# Current and transit time in an insulating film with free and limited hole injection

An insulating film without carriers of its own conducts only the holes that its contact supplies, and the charge of these holes shapes the field that drives them. We compared two contacts at the same voltage in a steady-state drift model. One supplies holes without limit, so the field at the entry plane, $E_0$, is zero. The other has a limited supply, represented by an entry field of half the mean field. Neither the current nor the time a hole needs to cross the film is plotted in Figure 1, but both can be obtained from it.

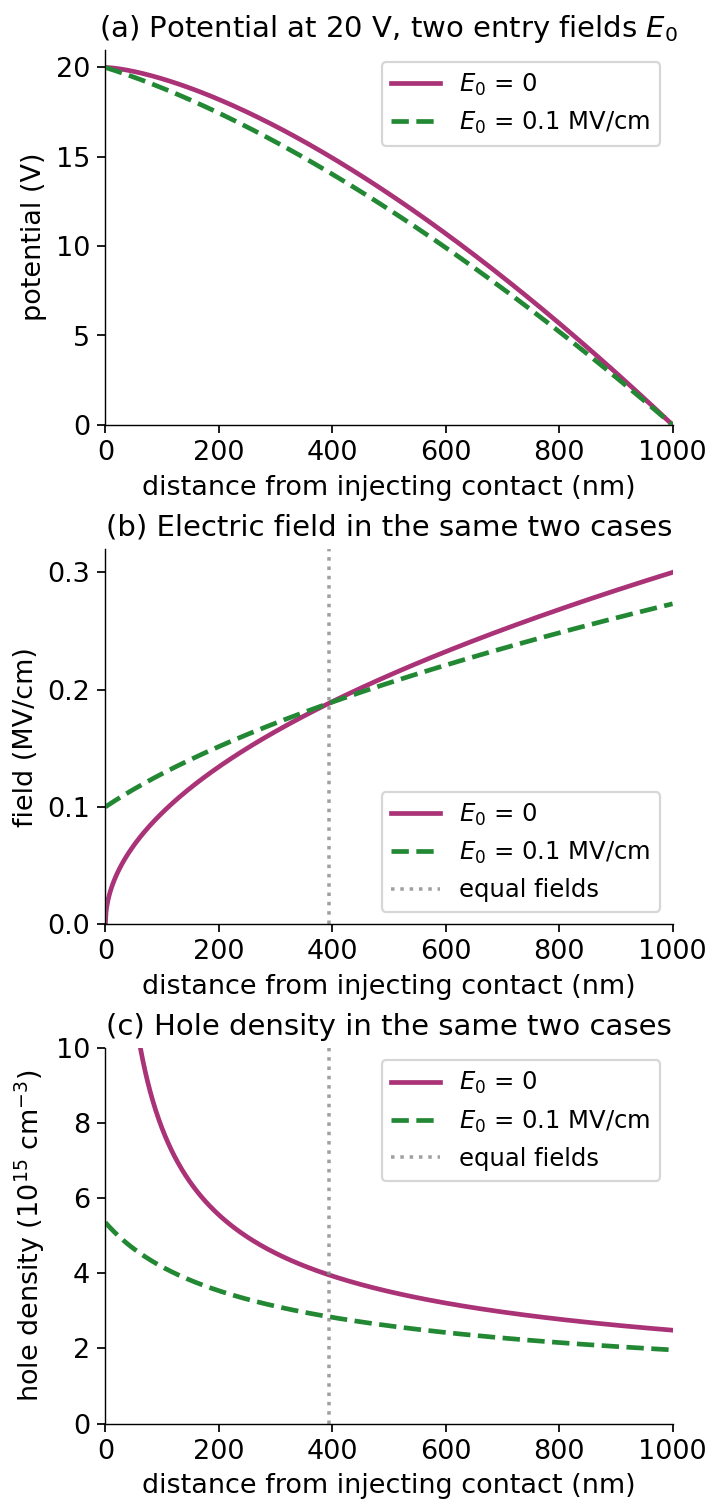

**Figure 1. Calculated steady-state profiles for two injection conditions at 20 V.** (a) Electrostatic potential, (b) electric field and (c) hole density in a model film 1000 nm thick, for $E_0=0$ (solid magenta) and $E_0=0.1$ MV/cm (dashed green). Holes enter at the left and leave at the right. The dotted line in (b) and (c) marks the plane where the two fields are equal. The solid curve in (c) runs off the top of the panel and diverges at the contact, although its integral is finite. Relative permittivity 3; hole mobility $10^{-4}$ cm²/Vs, independent of field and density; no traps, dopants or diffusion.

**Limited injection lowers the current by nearly 30%.** Both field curves in Figure 1b must enclose the same area, 20 V, so a curve that starts higher has to finish lower, and the two cross. In Figure 1a, the crossing is the plane where the potentials lie farthest apart and their slopes agree. It is also the most convenient place to compare currents. The drift current density is $J=q\mu pE$, with $q$ the hole charge, $\mu$ the mobility, $p$ the hole density and $E$ the field. Where $E$ is common to both cases, the currents stand in the same ratio as the densities, and because $J$ is the same at every depth in the steady state, this one plane fixes the ratio for the whole film. The two densities are read where the dotted line cuts the curves in Figure 1c. The field there is about 0.19 MV/cm, so each $10^{15}$ cm$^{-3}$ on the vertical axis is worth about 3.0 mA/cm², which turns the two readings into absolute currents. At the exit, the densities alone would understate the loss, since the dashed case also has the weaker field there. The absolute values are those of the drift model: with dense contacts ($10^{19}$ cm$^{-3}$ on both sides, 300 K), including diffusion raises the current of the $E_0=0$ case by about 10%.

**The holes that do enter cross the film faster.** The transit time is the mobile charge in the film divided by the current. Figure 1c is a poor place to measure that charge, because part of the solid curve lies beyond the axis. Figure 1b supplies it directly: by Gauss's law, the charge per area is $Q=\varepsilon\,[E(L)-E_0]$, where $\varepsilon$ is the permittivity and $L$ the thickness, so only the rise of each curve from the left edge to the right edge is needed. The rise is 0.30 MV/cm for the solid curve and about 0.17 MV/cm for the dashed one, which corresponds to 80 and 45 nC/cm². Limited injection therefore removes over 40% of the charge but a smaller share of the current. Dividing each charge by the current found at the dotted line gives transit times of just under 7 µs for $E_0=0$ and a little over 5 µs for $E_0=0.1$ MV/cm. The same argument holds for any part of the film, since the time spent between two planes is $\varepsilon\,\Delta E/J$, with $\Delta E$ the rise in field between them. The vertical axis of Figure 1b thus acts as a clock, running at a different rate for each curve. On the solid curve, more than 60% of the rise, and hence of the transit time, is used up before the dotted line, in the first two fifths of the thickness. This slow stretch is where the dashed case has the stronger field and gains all of its advantage; beyond the line its holes are the slower ones, and they give a little of that gain back.